# Extra copper at the start of a cobalt pulse: can it give the diffusion coefficient?

## Question

I plate Co/Cu multilayers from one bath. During the copper pulse the potential is mild and the current is steady. Then the potential steps to a value at which cobalt deposits too and every Cu²⁺ ion that reaches the surface is reduced. I'm told that the interface receives an extra amount of copper $c_s d/3$ per area, whatever the diffusion coefficient. Here $c_s$ is the surface concentration before the step and $d$ is the thickness of the Nernst layer. Why a third, and why no $D$?

Can I also work backwards to $c_s$, $d$ and $D$? These values are made for the exercise and rounded as readings would be. The table gives the copper deposited after the step, in atoms per area, for separate cobalt pulses of different length:

| Pulse length (s) | Copper (nm⁻²) |
|---|---|
| 4 | 274 |
| 6 | 371 |
| 8 | 475 |
| 10 | 576 |
| 12 | 673 |

Each amount has an independent standard error of 2 nm⁻². The steady current density of the copper pulse was 6.4 ± 0.1 A/m², and the bath holds 10 mol/m³ of Cu²⁺, which I take as exact.

## Answer

Yes. The slope of copper against pulse length gives the new limiting flux, and the intercept gives the extra copper. With the copper-pulse current, that fixes all three unknowns.

### The model

Let $x$ be the distance from the electrode and $c(x,t)$ the number of Cu²⁺ ions per volume. Fluxes towards the electrode count as positive. The premises are:

- Cu²⁺ moves by diffusion alone for $0<x<d$, with constant $D$ and $d$.
- The concentration at $x=d$ stays at the bath value $c_b$.
- The copper pulse has reached its steady state before the step.
- At $t=0$ the surface concentration drops from $c_s$ to zero and stays there.
- Deposited copper doesn't redissolve.

The profile before the step is $c_s+(c_b-c_s)x/d$. The new steady profile is $c_b x/d$, with limiting flux $J_L=Dc_b/d$. Their difference,

$$u(x,0)=c_s\left(1-\frac{x}{d}\right),$$

is the surplus that must leave the layer. It obeys $\partial_t u=D\,\partial_x^2u$, with $u=0$ at both edges for $t>0$.

### Why a third, and why no D

Integrate the surplus over time: $U(x)=\int_0^\infty u\,dt$. Since $u$ decays to zero, integrating the diffusion equation gives

$$D\,U''(x)=-c_s\left(1-\frac{x}{d}\right),\qquad U(0)=U(d)=0.$$

The solution is

$$U(x)=\frac{c_s}{D}\left(\frac{d\,x}{3}-\frac{x^2}{2}+\frac{x^3}{6d}\right).$$

The copper deposited beyond the limiting flux is therefore

$$\Gamma=\int_0^\infty D\,\partial_xu(0,t)\,dt=D\,U'(0)=\frac{c_s d}{3}.$$

The layer initially holds a surplus of $c_sd/2$. The electrode takes $c_sd/3$ of it, and the remaining $c_sd/6$ is balanced by exchange with the bath at $x=d$.

$D$ cancels because $U$ is proportional to $1/D$: faster diffusion raises the excess flux and shortens its life by the same factor. This holds at given $c_s$ and $d$. If you fix the copper-pulse flux instead, $c_s$ itself depends on $D$.

### How long must the pulse be?

Expanding $u$ in sine functions gives the amount deposited by time $t$:

$$N(t)=J_Lt+\Gamma-m(t),\qquad m(t)=\frac{6\Gamma}{\pi^2}\sum_{n=1}^{\infty}\frac{e^{-n^2t/\tau}}{n^2},\qquad \tau=\frac{d^2}{\pi^2D}.$$

Since $\sum 1/n^2=\pi^2/6$, the part still missing satisfies $m(t)\le\Gamma e^{-t/\tau}$. The full $c_sd/3$ is thus the long-pulse limit. I first fit the straight line $J_Lt+\Gamma$, then check what $m$ does to it.

### Working backwards

With mean pulse length $\bar t$ and $S=\sum_i(t_i-\bar t)^2$, least squares gives

$$J_L=\frac{1}{S}\sum_i(t_i-\bar t)N_i,\qquad \Gamma=\bar N-J_L\bar t.$$

The results are $J_L$ = 50.1 nm⁻² s⁻¹ and $\Gamma$ = 72.6 nm⁻².

Suppose that the whole copper-pulse current $j_0$ reduces Cu²⁺ with two electrons per ion. Then $J_0=j_0/(2e)$ = 20.0 nm⁻² s⁻¹. The old steady profile also gives $J_0=D(c_b-c_s)/d$. Dividing by $J_L=Dc_b/d$ removes $D/d$, so that

$$c_s=c_b\left(1-\frac{J_0}{J_L}\right),\qquad d=\frac{3\Gamma}{c_s},\qquad D=\frac{J_L\,d}{c_b}.$$

The two fluxes alone would give $c_s$ and the ratio $D/d$. The intercept supplies the length that separates $D$ from $d$.

### How the errors carry through

Let $\sigma$ be the standard error of each amount. The slope and intercept are linear in the five readings, so

$$\operatorname{var}J_L=\frac{\sigma^2}{S},\qquad \operatorname{var}\Gamma=\sigma^2\left(\frac15+\frac{\bar t^2}{S}\right),\qquad \operatorname{cov}(\Gamma,J_L)=-\frac{\sigma^2\bar t}{S}.$$

The standard errors are 0.32 nm⁻² s⁻¹ for $J_L$ and 2.7 nm⁻² for $\Gamma$. The covariance is negative: a line tilted too steeply meets the axis too low.

Now put $q=J_0/(J_L-J_0)$, here 0.662. To first order, the formulas for the parameters give

$$\frac{\delta c_s}{c_s}=q\left(\frac{\delta J_L}{J_L}-\frac{\delta J_0}{J_0}\right),$$

$$\frac{\delta d}{d}=\frac{\delta\Gamma}{\Gamma}-q\frac{\delta J_L}{J_L}+q\frac{\delta J_0}{J_0},$$

$$\frac{\delta D}{D}=\frac{\delta\Gamma}{\Gamma}+(1-q)\frac{\delta J_L}{J_L}+q\frac{\delta J_0}{J_0}.$$

The current reading is independent of the copper amounts. Squaring and averaging the second line gives

$$\left(\frac{\sigma_d}{d}\right)^2=\frac{\operatorname{var}\Gamma}{\Gamma^2}+q^2\left(\frac{\operatorname{var}J_L}{J_L^2}+\frac{\operatorname{var}J_0}{J_0^2}\right)-\frac{2q\operatorname{cov}(\Gamma,J_L)}{\Gamma J_L}.$$

For $D$, the coefficient $-q$ of $\delta J_L/J_L$ becomes $1-q$. For $c_s$, the $\Gamma$ terms drop out. The inferred parameters are:

| Parameter | Value | Standard error |
|---|---|---|
| $c_s$ (mol/m³) | 6.02 | 0.067 |
| $d$ (µm) | 60.1 | 2.5 |
| $D$ (m²/s) | 5.01 × 10⁻¹⁰ | 1.8 × 10⁻¹¹ |

More than half of the variance of $d$ comes from the term $\operatorname{var}\Gamma/\Gamma^2$, so a better intercept is the first thing to aim for.

### Were the pulses long enough?

The inferred values give $\tau$ = 0.731 s. The intercept is a weighted sum of the readings with weights $w_i=1/5-\bar t(t_i-\bar t)/S$. Neglecting $m$ therefore shifts it by at most

$$\Gamma\sum_i|w_i|\,e^{-t_i/\tau},$$

which is 0.32 nm⁻² for these parameters. The same bound for the slope, with weights $(t_i-\bar t)/S$, is 0.032 nm⁻² s⁻¹. Both are below the standard errors found above, so the straight-line fit is consistent with the model at this precision.

Neglecting $m(t)$ in the straight-line fit is the step drawn here: the readings stand with the fitted line $J_Lt+\Gamma$, the full $N(t)$ and the limiting flux alone, for $J_L$ = 50.1 nm⁻² s⁻¹, $\Gamma$ = 72.6 nm⁻² and $\tau$ = 0.731 s. The full curve starts at zero and has joined the fitted line well before the shortest pulse of 4 s. From there on it runs above the limiting-flux line by the extra copper $\Gamma$, which is also the height at which the fitted line meets the axis.

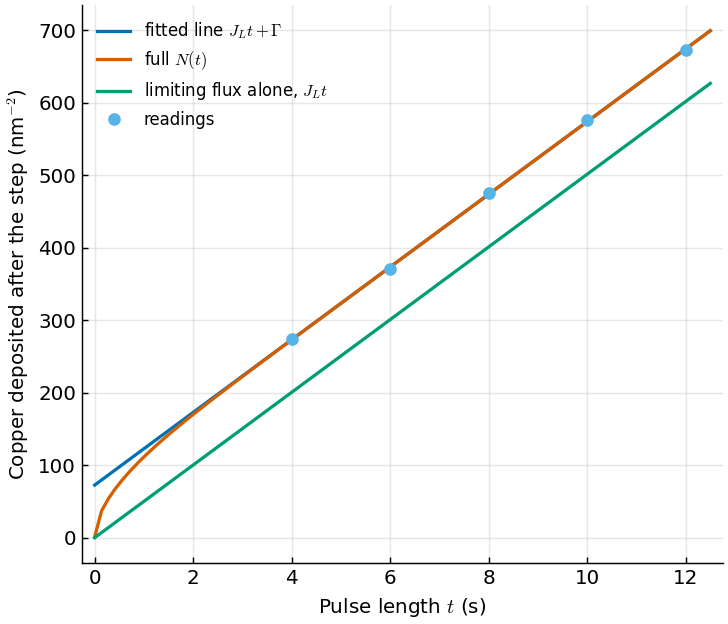

### The copper as a thickness

If the extra copper were gathered into a pure layer, its thickness would be $\Omega\Gamma=\Omega c_sd/3$, where $\Omega$ is the volume per copper atom. With amounts in moles, the molar volume $V_m$ takes the place of $\Omega$. For an assumed $\Omega$ of 0.012 nm³, the model gives 0.871 ± 0.032 nm, where the error is that of $\Gamma$ alone. This is copper on top of what the limiting flux $J_L$ delivers throughout the cobalt pulse.